# Leading image-charge correction for a charged defect in a cubic supercell

## Statement

A point defect of net charge $Q=qe$, where $e>0$ is the elementary charge and $q$ the charge state, lies in a cubic cell of side $L$. The cell is repeated periodically, and a uniform background of total charge $-Q$ per cell makes it neutral. The host has the permittivity $\varepsilon=\varepsilon_0\varepsilon_r$, and SI units are used. Under the premises of the next section, the formation energy of the isolated defect follows from that of the periodic cell by **adding** a correction $\Delta E$:

$$E_f^{\mathrm{iso}}=E_f^{\mathrm{per}}(L)+\Delta E,\qquad \Delta E=\Delta E_1+O(L^{-3}),\qquad \Delta E_1=\frac{\alpha\,q^2e^2}{8\pi\varepsilon_0\varepsilon_r L}. \tag{1}$$

Here $\alpha$ = 2.837 is the Madelung constant of a simple cubic lattice of point charges in a neutralising background, referred to the side $L$. The leading term $\Delta E_1$ is positive for either sign of the charge, is independent of the shape of the charge distribution, and decays as $1/L$, that is, as the inverse cube root of the cell volume.

The proof gives the next term as well. Let $\rho(\mathbf r)$ be the excess charge density of the defect, with total charge, dipole moment and second radial moment

$$Q=\int\rho\,d^3r,\qquad \mathbf p=\int\mathbf r\,\rho\,d^3r,\qquad M=\int r^2\rho\,d^3r .$$

Then

$$\Delta E=\frac{\alpha Q^2}{8\pi\varepsilon L}-\frac{QM-p^2}{6\varepsilon L^3}+E_{\mathrm{rem}}, \tag{2}$$

where the remainder $E_{\mathrm{rem}}$ is of order $L^{-5}$ at most and is zero for a spherically symmetric $\rho$.

## Premises and conventions

**P1. Medium.** The host is a linear, local, homogeneous and isotropic dielectric without mobile carriers. The constant $\varepsilon_r$ describes the response that is allowed to take place: that of electrons and ions together if the atoms relax, that of the electrons alone if the atoms are clamped. The polarisation charge of the host is accounted for by $\varepsilon_r$ and is not counted in $\rho$.

**P2. Localised, rigid charge.** The density $\rho$ is bounded and vanishes outside a sphere of radius $a<L/2$ about the origin. It is the same function for the isolated defect and for every cell size.

**P3. Periodic system.** Copies of $\rho$, called images, are centred on the points $\mathbf R=L\mathbf n$, where $\mathbf n$ runs over all triples of integers. The background has the density $-Q/L^3$, and the electrostatic potential has the period of the lattice.

**P4. Formation energy.** At a fixed Fermi level and fixed chemical potentials of the atoms,

$$E_f^{\mathrm{per}}(L)=E_0+E_{\mathrm{per}}(L),\qquad E_f^{\mathrm{iso}}=E_0+E_{\mathrm{iso}}.$$

Here $E_{\mathrm{per}}$ is the electrostatic energy per cell of the periodic system and $E_{\mathrm{iso}}$ that of the single charge in the infinite medium. The part $E_0$ contains the local bonding and the exchange of atoms and electrons with their reservoirs, and it does not depend on $L$. This premise excludes a size dependence through elastic strain, through overlap of defect wavefunctions, or through a shift of the band edge from which the Fermi level is measured.

By P4 the quantity to be calculated is

$$\Delta E=E_{\mathrm{iso}}-E_{\mathrm{per}}(L). \tag{3}$$

The reciprocal lattice vectors are $\mathbf k=2\pi\mathbf n/L$. The length of $\mathbf n$ is written $n$, and a prime on a sum omits $\mathbf n=\mathbf 0$. Integrals without limits extend over all space. The Fourier transform of a function $f$ is $\tilde f(\mathbf k)=\int f\,e^{-i\mathbf k\cdot\mathbf r}\,d^3r$. The Fourier coefficient of a periodic function is the average over one cell of that function times $e^{-i\mathbf k\cdot\mathbf r}$. The shifted cells fill space, and $e^{i\mathbf k\cdot\mathbf R}=1$, so the periodic sum $\sum_{\mathbf R}f(\mathbf r-\mathbf R)$ has the coefficients $\tilde f(\mathbf k)/L^3$.

## Proof

### Step 1. Energy of the isolated charge

By P1 the potential obeys Poisson's equation $\nabla^2\phi=-\rho/\varepsilon$. Let the charge be built up as $\lambda\rho$, with $\lambda$ rising from 0 to 1. The medium is linear, so the potential at each stage is $\lambda\phi$, and the work needed to add the charge $\rho\,d\lambda$ is $\lambda\,d\lambda\int\rho\phi\,d^3r$. Integration over $\lambda$ gives

$$E=\frac12\int\rho\,\phi\,d^3r. \tag{4}$$

This is the whole reversible work, including the part spent in polarising the medium. The permittivity therefore enters the energy once, through $\phi$.

For the isolated defect, the solution that vanishes at infinity is the Coulomb potential $\phi(\mathbf r)=(4\pi\varepsilon)^{-1}\int\rho(\mathbf r')\,|\mathbf r-\mathbf r'|^{-1}d^3r'$. Hence

$$E_{\mathrm{iso}}=\frac1{8\pi\varepsilon}\iint\frac{\rho(\mathbf r)\,\rho(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r'. \tag{5}$$

The integral is finite, since $\rho$ is bounded and confined and the singularity of the kernel is integrable in three dimensions.

### Step 2. Energy of the periodic system

The flux of a periodic field through the surface of a cell is zero, because the contributions of opposite faces cancel. By Gauss's law a periodic potential therefore requires a neutral cell. The background of P3 supplies this neutrality, and the full charge density is

$$\rho_L(\mathbf r)=\sum_{\mathbf R}\rho(\mathbf r-\mathbf R)-\frac{Q}{L^3}.$$

Define the periodic Green function $g$ by

$$\nabla^2g=-4\pi\left[\sum_{\mathbf R}\delta(\mathbf r-\mathbf R)-\frac1{L^3}\right],\qquad \int_{\mathrm{cell}}g\,d^3r=0. \tag{6}$$

The sum of delta functions has the Fourier coefficient $1/L^3$ at every $\mathbf k$, and the background removes the one at $\mathbf k=\mathbf 0$. The Laplacian multiplies each coefficient by $-k^2$. The two conditions in (6) thus fix all coefficients of $g$, and with them $g$ itself:

$$g_{\mathbf k}=\frac{4\pi}{L^3k^2}\quad(\mathbf k\ne\mathbf 0),\qquad g_{\mathbf 0}=0. \tag{7}$$

The potential

$$\phi_L(\mathbf r)=\frac1{4\pi\varepsilon}\int g(\mathbf r-\mathbf r')\,\rho(\mathbf r')\,d^3r'$$

is periodic, has zero mean and, by (6), satisfies $\nabla^2\phi_L=-\rho_L/\varepsilon$. The charging argument that led to (4), applied to one cell, gives $E_{\mathrm{per}}=\tfrac12\int_{\mathrm{cell}}\rho_L\phi_L\,d^3r$. A constant added to $\phi_L$ leaves this energy unchanged, since the cell is neutral. The choice of zero mean is thus a convention without effect on the result.

With this convention the background term of $\rho_L$ drops out of the energy integral, because it multiplies the mean of $\phi_L$. The background still acts through $g$. In the remaining term each image is shifted back to the origin. As $\phi_L$ is periodic, the integrals over the shifted cells join into one integral of $\rho\,\phi_L$ over all space:

$$E_{\mathrm{per}}=\frac1{8\pi\varepsilon}\iint\rho(\mathbf r)\,g(\mathbf r-\mathbf r')\,\rho(\mathbf r')\,d^3r\,d^3r'=\frac1{2\varepsilon L^3}{\sum_{\mathbf k}}'\,\frac{|\tilde\rho(\mathbf k)|^2}{k^2}. \tag{8}$$

The second form follows on inserting the coefficients (7).

### Step 3. The correction as one double integral

Equations (5) and (8) differ in their kernels alone. Define

$$w(\mathbf r)=g(\mathbf r)-\frac1r .$$

Then (3) becomes

$$\Delta E=-\frac1{8\pi\varepsilon}\iint\rho(\mathbf r)\,w(\mathbf r-\mathbf r')\,\rho(\mathbf r')\,d^3r\,d^3r'. \tag{9}$$

The function $w/(4\pi\varepsilon)$ is the potential of the images and the background of a unit point charge, without the charge's own Coulomb potential. By P2 the arguments that occur in (9) satisfy $|\mathbf r-\mathbf r'|\le2a<L$. It is therefore enough to know $w$ inside the sphere of radius $L$, which contains no lattice point other than the origin.

### Step 4. A convergent representation of the Green function

The Fourier series with the coefficients (7) does not converge absolutely, since the number of vectors in a shell of given thickness grows as $k^2$. Ewald's splitting replaces it by two sums that do. For any $\eta>0$ take

$$f(r)=\frac{\operatorname{erfc}(\eta r)}{r},\qquad \operatorname{erfc}y=1-\operatorname{erf}y=\frac2{\sqrt\pi}\int_y^\infty e^{-t^2}dt .$$

This function has the Coulomb singularity at the origin and falls off faster than $e^{-\eta^2r^2}$ at large $r$. Integration over the angles gives

$$\tilde f(k)=\frac{4\pi}{k}\int_0^\infty\operatorname{erfc}(\eta r)\,\sin kr\,dr .$$

Integrate by parts, with $(1-\cos kr)/k$ as the antiderivative of $\sin kr$. The boundary terms vanish at both ends. With the Gaussian integral $\int_0^\infty e^{-\eta^2r^2}\cos kr\,dr=(\sqrt\pi/2\eta)\,e^{-k^2/4\eta^2}$, the result is

$$\tilde f(k)=\frac{4\pi}{k^2}\,\frac{2\eta}{\sqrt\pi}\int_0^\infty e^{-\eta^2r^2}(1-\cos kr)\,dr=\frac{4\pi}{k^2}\left(1-e^{-k^2/4\eta^2}\right). \tag{10}$$

The limit $k\to0$ gives $\tilde f(0)=\pi/\eta^2$.

The periodic sum of $f$ has the coefficients $\tilde f(k)/L^3$. For $\mathbf k\ne\mathbf 0$ they fall short of (7) by $4\pi e^{-k^2/4\eta^2}/(L^3k^2)$, and at $\mathbf k=\mathbf 0$ they exceed (7) by $\pi/(\eta^2L^3)$. Adding the missing part and removing the excess gives

$$g(\mathbf r)=\sum_{\mathbf R}\frac{\operatorname{erfc}(\eta|\mathbf r-\mathbf R|)}{|\mathbf r-\mathbf R|}+\frac{4\pi}{L^3}{\sum_{\mathbf k}}'\,\frac{e^{-k^2/4\eta^2}}{k^2}\,e^{i\mathbf k\cdot\mathbf r}-\frac{\pi}{\eta^2L^3}. \tag{11}$$

The right side has the coefficients (7) for every $\eta$, so it does not depend on $\eta$. The terms of both sums decay as Gaussians, and the sums may be differentiated term by term away from the lattice points.

### Step 5. The Madelung constant

Subtracting $1/r$ from (11) turns the term $\mathbf R=\mathbf 0$ into

$$\frac{\operatorname{erfc}(\eta r)-1}{r}=-\frac{\operatorname{erf}(\eta r)}{r}=-\frac{2\eta}{\sqrt\pi}\left(1-\frac{\eta^2r^2}{3}+\dots\right),$$

which is a power series in $r^2$. Hence $w$ is smooth throughout $r<L$, the origin included. Define the Madelung constant by

$$w(\mathbf 0)=-\frac{\alpha}{L}.$$

Put $\mathbf r=\mathbf 0$, $\mathbf R=L\mathbf n$, $\mathbf k=2\pi\mathbf n/L$ and $\xi=\eta L$. Every term of $w(\mathbf 0)$ then carries the factor $1/L$, and

$$\alpha=\frac{2\xi}{\sqrt\pi}+\frac{\pi}{\xi^2}-{\sum_{\mathbf n}}'\,\frac{\operatorname{erfc}(\xi n)}{n}-{\sum_{\mathbf n}}'\,\frac{e^{-\pi^2n^2/\xi^2}}{\pi n^2}. \tag{12}$$

The side $L$ appears here through $\xi$ alone, and the value does not depend on $\xi$ because (11) does not depend on $\eta$. Thus $\alpha$ is a pure number, the same for every cell size.

The choice $\xi=\sqrt\pi$ gives both sums the same Gaussian decay and makes the first two terms equal to 2 and 1:

$$\alpha=3-{\sum_{\mathbf n}}'\left[\frac{\operatorname{erfc}(\sqrt\pi\,n)}{n}+\frac{e^{-\pi n^2}}{\pi n^2}\right]. \tag{13}$$

The summand depends on $n^2$, so the vectors can be grouped in shells. Each of the first six shells consists of the permutations and sign changes of one triple.

| $n^2$ | Triple | Number of vectors | Contribution to the sum in (13) | Running value of $\alpha$ |
|---|---|---|---|---|
| 1 | (1, 0, 0) | 6 | 0.15566580 | 2.84433420 |
| 2 | (1, 1, 0) | 12 | 0.00689915 | 2.83743505 |
| 3 | (1, 1, 1) | 8 | 0.00013383 | 2.83730122 |
| 4 | (2, 0, 0) | 6 | 0.00000327 | 2.83729795 |
| 5 | (2, 1, 0) | 24 | 0.00000045 | 2.83729750 |
| 6 | (2, 1, 1) | 24 | 0.00000002 | 2.83729748 |

The omitted shells are bounded with two inequalities:

$$\operatorname{erfc}y\le\frac{e^{-y^2}}{\sqrt\pi\,y}\quad(y>0),\qquad \sum_{\mathbf n}e^{-n^2}\le(1+\sqrt\pi)^3. \tag{14}$$

The first follows on inserting the factor $t/y\ge1$ in the integral that defines $\operatorname{erfc}$. For the second, the sum is the cube of $1+2\sum_{j\ge1}e^{-j^2}$, and the sum over $j\ge1$ is smaller than $\int_0^\infty e^{-t^2}dt=\sqrt\pi/2$.

By the first inequality the bracket in (13) is at most $2e^{-\pi n^2}/(\pi n^2)$. Since 7 is not a sum of three squares, the omitted vectors have $n^2\ge8$, and for them this bound is at most $e^{-8(\pi-1)}e^{-n^2}/(4\pi)$. By the second inequality their total is at most $(1+\sqrt\pi)^3e^{-8(\pi-1)}/(4\pi)$, which equals 6.1 × 10⁻⁸. Therefore $\alpha$ = 2.837297.

### Step 6. The kernel near the origin

Inside $r<L$ the single delta function of (6) that is present cancels against $\nabla^2(1/r)=-4\pi\delta(\mathbf r)$. What remains is the source due to the background:

$$\nabla^2w=\frac{4\pi}{L^3}.$$

Since $\nabla^2r^2=6$, a particular solution is $2\pi r^2/(3L^3)$. Write

$$w(\mathbf r)=-\frac{\alpha}{L}+\frac{2\pi r^2}{3L^3}+\frac1L\,H\!\left(\frac{\mathbf r}{L}\right). \tag{15}$$

The function $H(\mathbf s)$ so defined is harmonic for $s<1$, and $H(\mathbf 0)=0$. It does not depend on $L$, because (11) at fixed $\xi$ shows that $Lg$ is a function of $\mathbf r/L$.

Cubic symmetry removes the lowest terms of its Taylor series. Equation (6) is unchanged by the reflection of any coordinate and by any permutation of the coordinates. Its solution is unique, so $g$, and with it $H$, has the same symmetries.

- The reflections admit monomials that are even in each of $s_1,s_2,s_3$ and no others. There are thus no terms of degree 1 or 3, and no mixed terms of degree 2.
- The permutations make the coefficients of $s_1^2$, $s_2^2$ and $s_3^2$ equal, so the term of degree 2 has the form $bs^2$.
- The Laplacian of $H$ at the origin is then $6b$. It must vanish, so $b=0$.

The series of $H$ therefore has no term below degree 4. By Taylor's theorem, for any $s_0<1$ there is a constant $C$, independent of $L$, such that

$$|H(\mathbf s)|\le Cs^4\qquad(s\le s_0). \tag{16}$$

### Step 7. Integration over the charge

Insert the three terms of (15) in (9).

**The constant term.** The double integral factorises into $Q^2$, and the contribution is

$$-\frac1{8\pi\varepsilon}\left(-\frac\alpha L\right)Q^2=\frac{\alpha Q^2}{8\pi\varepsilon L}=\Delta E_1 .$$

**The quadratic term.** With $|\mathbf r-\mathbf r'|^2=r^2+r'^2-2\,\mathbf r\cdot\mathbf r'$ the double integral of $\rho(\mathbf r)\rho(\mathbf r')|\mathbf r-\mathbf r'|^2$ is $2QM-2p^2$. The contribution is

$$-\frac1{8\pi\varepsilon}\,\frac{2\pi}{3L^3}\,(2QM-2p^2)=-\frac{QM-p^2}{6\varepsilon L^3}.$$

The combination $QM-p^2$ does not depend on the choice of origin, since it is an integral over differences of positions.

**The harmonic term.** This defines the remainder,

$$E_{\mathrm{rem}}=-\frac1{8\pi\varepsilon L}\iint\rho(\mathbf r)\,H\!\left(\frac{\mathbf r-\mathbf r'}{L}\right)\rho(\mathbf r')\,d^3r\,d^3r'.$$

For all cells with $2a/L\le s_0$, the bound (16) gives

$$|E_{\mathrm{rem}}|\le\frac{C\,(2a)^4}{8\pi\varepsilon L^5}\left(\int|\rho|\,d^3r\right)^2,$$

which is of order $L^{-5}$.

If $\rho$ is spherically symmetric, the mean value theorem applies: the average of a harmonic function over a sphere equals its value at the centre, provided that the function is harmonic in the enclosed ball. For fixed $r'\le a$ the function $H((\mathbf r-\mathbf r')/L)$ is harmonic in $\mathbf r$ for $r<L-a$, and this region contains the ball $r\le a$ by P2. Integration over $\mathbf r$, shell by shell, gives $Q\,H(-\mathbf r'/L)$. The same theorem applied to the integral over $\mathbf r'$ gives $Q^2H(\mathbf 0)=0$. Hence $E_{\mathrm{rem}}=0$.

The three contributions add up to (2). With $Q=qe$ and $\varepsilon=\varepsilon_0\varepsilon_r$, equation (1) follows. ∎

## Consequences

### Sign and rate of decay

For a fixed density $\rho$, equation (2) gives $L\,\Delta E\to\alpha Q^2/(8\pi\varepsilon)$ as $L\to\infty$. For $Q\ne0$ this limit is positive. In a sufficiently large cell the images and the background together therefore lower the energy, and the uncorrected formation energy is too small. Halving $\Delta E_1$ takes twice the side and hence eight times the volume.

Once $\Delta E_1$ has been added, the remaining error is of order $L^{-3}$ and falls as the inverse volume. For a spherically symmetric charge with $Q\ne0$ one has $\mathbf p=\mathbf 0$. In terms of the mean square radius $\langle r^2\rangle=M/Q$, equation (2) then reads

$$\Delta E=\Delta E_1\left(1-\frac{4\pi\langle r^2\rangle}{3\alpha L^2}\right). \tag{17}$$

If $\rho$ also has one sign throughout, then $0<\langle r^2\rangle\le a^2<L^2/4$. The fraction subtracted in (17) lies between zero and $\pi/(3\alpha)$ = 0.369. For such a charge the full correction is positive and smaller than $\Delta E_1$ in every cell that satisfies P2.

### Charge transition levels

Let $E_F$ be the Fermi level measured from the valence band maximum. Forming the charge state $q$ transfers $q$ electrons to the reservoir, so $E_f(q;E_F)=E_f(q;0)+qE_F$. The transition level of two charge states $q_1$ and $q_2$ is the Fermi level at which their formation energies are equal:

$$E(q_1/q_2)=\frac{E_f(q_1;0)-E_f(q_2;0)}{q_2-q_1}.$$

Suppose that both states satisfy the premises with the same $\varepsilon_r$. Adding (1) to each formation energy changes the numerator by $(q_1^2-q_2^2)\,\alpha e^2/(8\pi\varepsilon L)$. To leading order the level therefore shifts by

$$\Delta E(q_1/q_2)=-(q_1+q_2)\,\frac{\alpha e^2}{8\pi\varepsilon L}. \tag{18}$$

A level between negative states moves up, and a level between positive states moves down.

## A Gaussian charge

Steps 1 and 2 also hold for a Gaussian density, which has no finite radius but for which all their integrals and sums converge. Replace the finite radius of P2 by the form

$$\rho(r)=\frac{Q}{(2\pi\sigma^2)^{3/2}}\,e^{-r^2/2\sigma^2},\qquad \tilde\rho(k)=Q\,e^{-k^2\sigma^2/2},\qquad M=3\sigma^2Q,$$

and define the energy $K=Q^2/(8\pi\varepsilon L)$. The Fourier transform of $1/r$ is $4\pi/k^2$, so (5) becomes

$$E_{\mathrm{iso}}=\frac{Q^2}{4\pi^2\varepsilon}\int_0^\infty e^{-k^2\sigma^2}dk=\frac{Q^2}{8\pi^{3/2}\varepsilon\sigma}=K\,\frac{L}{\sqrt\pi\,\sigma}. \tag{19}$$

With $u=4\pi^2\sigma^2/L^2$, the second form of (8) becomes

$$E_{\mathrm{per}}=K\,{\sum_{\mathbf n}}'\,\frac{e^{-un^2}}{\pi n^2}=\frac K\pi\int_u^\infty\left[\theta(t)^3-1\right]dt,\qquad \theta(t)=\sum_{j=-\infty}^{\infty}e^{-tj^2}. \tag{20}$$

The integral form follows from $e^{-un^2}/n^2=\int_u^\infty e^{-tn^2}dt$ and from the factorisation of the sum over the three components of $\mathbf n$. Equations (19) and (20) give both energies without use of $\alpha$.

Now choose $\xi=L/(2\sigma)$ in (12). The first term of (12) is then $E_{\mathrm{iso}}/K$, and the last sum is $E_{\mathrm{per}}/K$. Solving for their difference gives

$$\Delta E=K\left[\alpha-\frac{4\pi\sigma^2}{L^2}+{\sum_{\mathbf n}}'\,\frac{\operatorname{erfc}(\xi n)}{n}\right]. \tag{21}$$

The first two terms are those of (17) with $\langle r^2\rangle=3\sigma^2$. The third arises from the overlap of the Gaussian with its images. For $\xi\ge1$ and $n\ge1$ one has $e^{-\xi^2n^2}\le e^{1-\xi^2}e^{-n^2}$, so by (14) its contribution to $\Delta E$ is at most

$$E_{\mathrm{ov}}=K\,\frac{(1+\sqrt\pi)^3}{\sqrt\pi\,\xi}\,e^{1-\xi^2}. \tag{22}$$

## Numerical illustration: a gallium vacancy in zincblende GaN

Consider a model of the triply negative gallium vacancy, $q=-3$, in a cubic cell of zincblende GaN with side $L$ = 1.35 nm. The atoms are taken to be relaxed, so $\varepsilon_r$ is the static constant, for which the value 10 is assumed. The excess charge is taken to be a Gaussian of assumed width $\sigma$ = 0.15 nm. Both values are parameters of the model, and the energies below are the model's.

**Leading correction.** With $e^2/(4\pi\varepsilon_0)$ = 1.440 eV nm, the energy $K=q^2e^2/(8\pi\varepsilon_0\varepsilon_rL)$ is 0.4800 eV. Equation (1) then gives

$\Delta E_1=\alpha K$ = **1.362 eV**,

to be added to the formation energy of the periodic cell. This value does not depend on $\sigma$.

**Finite width.** The second term of (2) has the magnitude $4\pi\sigma^2K/L^2$ = 0.074 eV, which is 5.5 % of the leading term, and it is subtracted. With $\xi$ = 4.5, the bound (22) on the overlap term is 5.6 × 10⁻⁹ eV. Equation (21) therefore gives $\Delta E$ = 1.287 eV.

**Direct evaluation.** Equation (19) gives $E_{\mathrm{iso}}$ = 2.437 eV, and numerical integration of (20) gives $E_{\mathrm{per}}$ = 1.150 eV. Their difference, 1.287 eV, agrees with the value obtained from the Madelung constant.

**Transition level.** If the doubly negative state of the model vacancy also satisfies the premises, equation (18) raises the level between $q=-2$ and $q=-3$ by $5\alpha e^2/(8\pi\varepsilon L)$ = 0.757 eV at leading order.

**Dependence on the cell size.** For the same charge in larger cells, the two terms of (2) take the following values.

| Side (nm) | Volume relative to the given cell | Leading term $\Delta E_1$ (eV) | Subtracted term $QM/(6\varepsilon L^3)$ (eV) |
|---|---|---|---|
| 1.35 | 1 | 1.362 | 0.0745 |
| 2.70 | 8 | 0.681 | 0.0093 |
| 5.40 | 64 | 0.340 | 0.0012 |

To bring the leading term down to 0.1 eV by enlarging the cell, equation (1) requires a side of 18.4 nm, which is 2500 times the given volume. Adding $\Delta E_1$ in the given cell leaves an error of 0.074 eV in the model, which is already below that figure.

The side $L$ is varied in the plot at fixed $q=-3$, $\varepsilon_r$ = 10 and $\sigma$ = 0.15 nm, to compare the leading term $\Delta E_1$ and the two terms of (2) with the direct difference of (19) and (20). The leading term lies above the direct result throughout and approaches it as the cell grows. The two terms together follow the direct result down to about $L=4\sigma$, below which the overlap of the Gaussian with its images becomes visible and they give too small a correction.

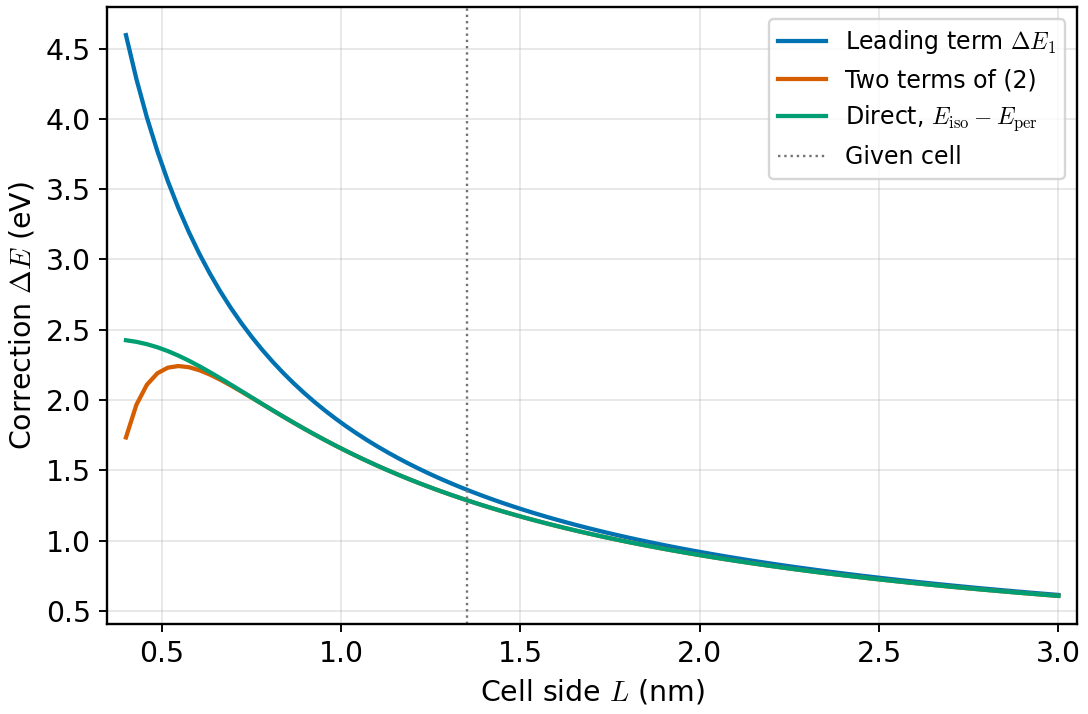

